How the edge tension under an ejector pin responds to force, tip radius, stiffness and stroke

The question

A steel ejector pin with a rounded tip presses on the flat surface of a thick silicon die. The force is F = 0.5 N and the tip radius is R = 0.5 mm. The greatest tensile stress on the die surface lies at the rim of the contact. In which direction, and by how much, does it move if one of these changes is made and the rest is kept?

1. The force is doubled.
2. The tip radius is doubled.
3. Young's modulus of the pin is halved.
4. Poisson's ratio of the die is raised by an assumed step of 0.05, at the same Young's modulus.
5. The machine holds the stroke instead of the force, and the tip radius is doubled.

Premises and conventions

Tensile stress is positive, and the contact pressure p is positive in compression. Both bodies are linear elastic and isotropic, with no friction, adhesion or prior stress. The contact radius a is small against the tip radius and against the die's thickness and width, so the die is treated as a half-space. E and ν without index belong to the die, with 0 ≤ ν < 1/2. The index p marks the pin.

The result

Under these premises Hertz's law gives

p(r) = p₀ √(1 − r²/a²) for r ≤ a, with p₀ = 3F/(2πa²)
a³ = 3FR/(4E*)
1/E* = (1 − ν²)/E + (1 − νₚ²)/Eₚ

The surface stress follows from the radial displacement. By Boussinesq's solution, a normal point load Q draws the surrounding surface towards itself by (1 + ν)(1 − 2ν)Q/(2πEd) at distance d. This 1/d law is that of the plane field of a line charge. Hence, for a load with circular symmetry, the part inside radius r acts as if it sat at the centre, and the part outside cancels. With P(r) for the load inside r,

u(r) = −(1 + ν)(1 − 2ν)P(r)/(2πEr)

The radial strain is du/dr, the hoop strain is u/r, and the normal stress on the surface is −p. Hooke's law then reads

σ_r = E/(1 − ν²) · (du/dr + νu/r) − νp/(1 − ν)

Inserting u and dP/dr = 2πrp gives

σ_r(r) = (1 − 2ν)P(r)/(2πr²) − p(r)

The same steps give the hoop stress −(1 − 2ν)P(r)/(2πr²) − 2νp(r), which is nowhere tensile. The tension to look for is therefore radial.

Outside the contact p = 0 and P = F, so σ_r falls as 1/r² from the rim outwards. Inside, put s = √(1 − r²/a²). Then P = F(1 − s³), and

σ_r/p₀ = (1 − 2ν)/3 · [1 + s²/(1 + s)] − s

For 0 < s ≤ 1 the term s²/(1 + s) is at most s/2. Its contribution is thus at most s/6, less than the s that is subtracted. Every point inside has a lower σ_r than the rim, where s = 0. The greatest surface tension is

σₘ = (1 − 2ν)F/(2πa²)

To read off responses, eliminate a:

σₘ = (1 − 2ν)/(2π) · (4E*/(3R))^(2/3) · F^(1/3)

The first form shows the mechanism: force divided by contact area, times a factor for the die. The second form shows the net effect once the contact area has adjusted itself.

The starting point in numbers

The stiffness constants of silicon are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa (compiled values, Oses 2018). The model replaces the cubic crystal by an isotropic solid with the Voigt averages

B = (C11 + 2C12)/3 and G = (C11 − C12 + 3C44)/5

From E = 9BG/(3B + G) and ν = (3B − 2G)/(6B + 2G) follow E = 166 GPa and ν = 0.218. For the pin, Eₚ = 200 GPa and νₚ = 0.3 are assumed. The stresses below are therefore those of the model.

The combined modulus is E* = 97.1 GPa, the contact radius is a = 12.5 µm, and the edge tension is σₘ = 290 MPa.

Change 1: twice the force

Reasoning. More force raises the tension, but it also widens the contact. Since a² grows as F^(2/3), the ratio F/a² grows as F^(1/3). The sign is positive, and the response is weaker than proportional.

Calculation. The factor is 2^(1/3) = 1.26. At 1 N the edge tension is 365 MPa, a rise of 26.0 percent.

Read backwards, the cube root is a warning: to halve the edge tension by force alone, the force must drop to one eighth.

Change 2: twice the tip radius

Reasoning. A blunter tip spreads the same force over a larger circle. The area grows as R^(2/3), so the tension falls as R^(−2/3). The sign is negative.

Calculation. The factor is 2^(−2/3) = 0.630. At R = 1 mm the edge tension is 183 MPa, a drop of 37.0 percent.

The place of observation matters here. Take a fixed mark on the die, 30 µm from the axis. It lies outside the contact for both tips, so its radial stress is (1 − 2ν)F/(2πr²) = 49.9 MPa in both cases. Neither R nor E* appears in that expression. The blunter tip lowers the peak because the rim moves outwards along an unchanged 1/r² curve, and the steepest, innermost part of the curve is cut off.

Force and radius can also be traded. At constant σₘ the second form of the result requires F ∝ R². Twice the tip radius carries four times the force at the same edge tension.

Change 3: half the pin modulus

Reasoning. A softer pin flattens more, the contact widens and the tension falls. But E* contains two compliances in series, and only the pin's part is doubled. The drop must be smaller than the factor 2^(−2/3) that a halved E* would give.

Calculation. The pin's share of the total compliance is

φ = E*(1 − νₚ²)/Eₚ = 0.442

Halving Eₚ multiplies 1/E* by 1 + φ, so σₘ is multiplied by (1 + φ)^(−2/3) = 0.784. With the assumed softer modulus of 100 GPa the edge tension is 227 MPa, a drop of 21.6 percent.

The same share bounds the opposite change. A rigid pin removes φ from the compliance and multiplies σₘ by (1 − φ)^(−2/3) = 1.48. No stiffening of the pin alone can raise the edge tension beyond this factor.

Change 4: a higher Poisson's ratio of the die

Reasoning. Two effects compete. The factor 1 − 2ν falls, because the surface is drawn less towards the load. At the same time 1 − ν² falls, which raises E*, shrinks the contact and raises the tension. The logarithmic slope shows which one wins:

d ln σₘ/dν = −2/(1 − 2ν) + (4ν/3)(E*/E)

The first term has a magnitude of at least 2. Since E* cannot exceed E/(1 − ν²), the second term is at most 4ν/(3(1 − ν²)), which is below 8/9 for ν < 1/2. The sign is negative throughout the range 0 ≤ ν < 1/2.

Calculation. Raising ν by the assumed step of 0.05 multiplies 1 − 2ν by 0.823. The stiffer contact multiplies the result by 1.01. Together they give an edge tension of 241 MPa, a drop of 16.9 percent.

The ratio that enters 1 − 2ν is the die's, because the stress is evaluated in the die. Poisson's ratio of the pin enters through E* alone.

Change 5: fixed stroke, twice the tip radius

Reasoning. Let δ be the approach of points far from the contact in the two bodies, counted from first touch. Hertz's law gives δ = a²/R. If the machine holds δ, a blunter tip meets more resistance and the force rises. This works against the relief found in change 2. The tension should still fall, but less.

Calculation. From a² = Rδ and the relation for a³,

F = (4/3)E* √R δ^(3/2)
σₘ = (1 − 2ν) · 2E*/(3π) · √(δ/R)

The tension now falls as R^(−1/2). The starting contact has δ = 0.310 µm. Holding this value and doubling R raises the force to 0.707 N, yet lowers the edge tension to 205 MPa. The drop is 29.3 percent, against 37.0 percent at fixed force.

The edge tension σₘ is plotted against the tip radius R, once with the force held at 0.5 N and once with the stroke held at δ = 0.310 µm, for the starting pin and die materials. Both curves fall, and they cross at the starting radius of 0.5 mm. For blunter tips the tension is higher at fixed stroke than at fixed force, and for sharper tips it is lower.

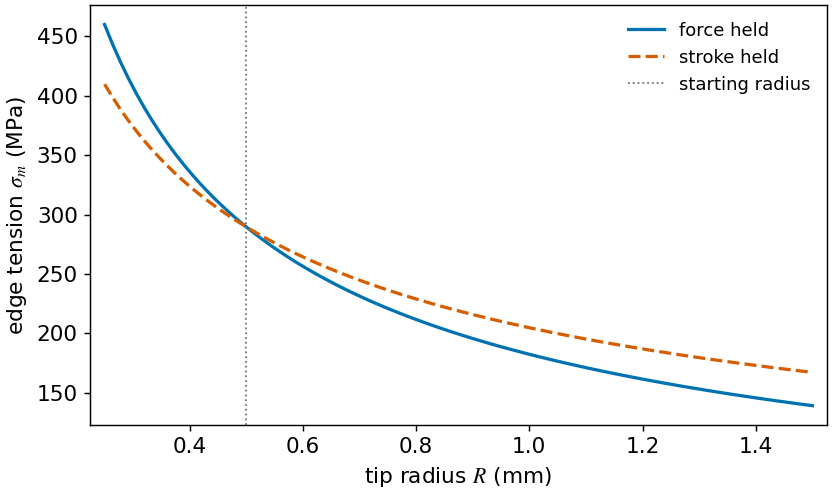

Stiffness, by contrast, matters more under stroke control: σₘ is proportional to E* instead of to its power 2/3. Halving the pin modulus at fixed δ multiplies the edge tension by 1/(1 + φ) = 0.694, against 0.784 at fixed force. The softer pin then lowers the force as well as the pressure.

The answers side by side

Start: σₘ = 290 MPa
1. Force doubled: up, factor 1.26
2. Tip radius doubled, force held: down, factor 0.630
3. Pin modulus halved, force held: down, factor 0.784
4. Poisson's ratio of the die raised by 0.05, force held: down, factor 0.831
5. Tip radius doubled, stroke held: down, factor 0.707

Each prediction rests on the same order of steps: name the quantity that is held, let the contact radius adjust, and then form (1 − 2ν)F/(2πa²).